## The small-wavenumber assumption in the hydrodynamic modes

Consider a one-component fluid at rest, with constant coefficients and with Newton's law for viscous stress and Fourier's law for heat flow. Perturbations vary as $e^{i(kx-\omega t)}$, with real $k>0$ and $s=-i\omega$. The five modes to order $k^2$ are

- two sound modes, $\omega=\pm ck-i\Gamma k^2$,
- one heat mode, $\omega=-iD_Tk^2$,
- two shear modes, $\omega=-i(\eta/\rho)k^2$.

Here $c$ is the adiabatic sound speed, $D_T=\kappa/(\rho c_p)$, $\gamma=c_p/c_v>1$, $\nu_l=(4\eta/3+\zeta)/\rho$ and $\Gamma=\tfrac12[\nu_l+(\gamma-1)D_T]$. The assumption examined is that $x=D_Tk/c$ is small.

### Where it enters

The transverse equation, $s=-(\eta/\rho)k^2$, does not contain $x$, so the shear modes need no such assumption. For the longitudinal modes let $n=\delta\rho/\rho$, let $u$ be the velocity along $x$, $\theta=\delta T$, and $\alpha$ the thermal expansivity. Then

$$sn=-iku,\qquad su=-\frac{ikc^2}{\gamma}(n+\alpha\theta)-\nu_lk^2u,$$

$$s\theta=-\gamma D_Tk^2\theta-\frac{\gamma-1}{\alpha}\,iku .$$

Eliminating the amplitudes gives

$$s(s+\nu_lk^2)(s+\gamma D_Tk^2)+c^2k^2(s+D_Tk^2)=0 .$$

With $s=D_Tk^2y$ and $r=\nu_l/D_T$ this becomes

$$x^2\,y(y+r)(y+\gamma)+y+1=0 .$$

Dropping the $x^2$ term at finite $y$ gives $y=-1$, the heat mode of order $k^2$.

### The first correction

Keep $\gamma$ and $r$ fixed as $x\to0$. Inserting $y=-1$ in the $x^2$ term gives

$$y_h=-1-\Delta x^2+O(x^4),\qquad \Delta=(\gamma-1)(1-r).$$

The other two roots are $y=-g\pm iw$. The sum of all three roots is $-(r+\gamma)$ and their product is $-1/x^2$, hence

$$2g=r+\gamma+y_h,\qquad g^2+w^2=-\frac{1}{x^2y_h}.$$

With $G=\Gamma/D_T=\tfrac12(r+\gamma-1)$, expansion gives $g=G-\tfrac12\Delta x^2$ and $xw=1-\tfrac12(G^2+\Delta)x^2$. Through relative order $x^2$,

$$\omega_h=-iD_Tk^2\left(1+\Delta x^2\right),$$

$$\omega_\pm=\pm ck\left[1-\tfrac12(G^2+\Delta)x^2\right]-i\Gamma k^2\left[1-\frac{\Delta x^2}{2G}\right].$$

For $r<1$, $\Delta$ is positive: the heat mode decays faster, while sound has a lower frequency and weaker damping than the order-$k^2$ result states.

### Size in a liquid metal

Take a model liquid metal at 400 K with assumed values $c=$ 2500 m/s, $D_T=$ 70 mm²/s, $\nu_l=$ 2 mm²/s, $c_p=$ 1400 J/(kg K) and $\alpha=$ 2.5 × 10⁻⁴ K⁻¹. The thermodynamic identity $\gamma-1=T\alpha^2c^2/c_p$ gives $\gamma=$ 1.11. At a wavelength of 1000 nm, $x=$ 0.176.

| Quantity | First correction | From the full cubic |
|---|---:|---:|
| Heat-mode decay rate | +0.336 % | +0.328 % |
| Sound frequency | −0.175 % | −0.171 % |
| Sound damping | −2.39 % | −2.34 % |

The damping has the largest relative correction of the three. Its shift $\tfrac12\Delta x^2$ in $g$ is divided by $G=$ 0.0701, which is small because both $r$ and $\gamma-1$ are small in this model.

How far in $x$ can the first correction to the sound damping be trusted? The plot shows the damping relative to $\Gamma k^2$ against $x$, from the first correction and from the full cubic, with $\gamma=$ 1.11 and $r=$ 0.0286 held fixed. The two curves nearly coincide at the table's $x=$ 0.176, but the first correction then falls too steeply, and at $x=1$ it gives 0.23 where the full cubic gives 0.58.

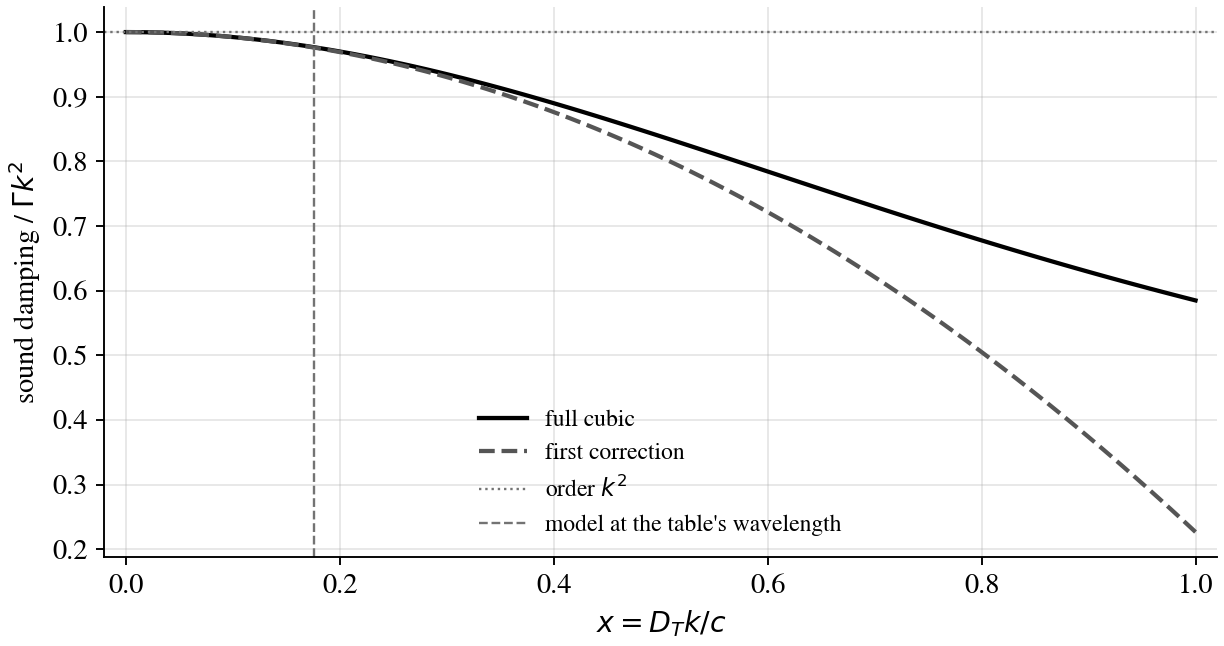

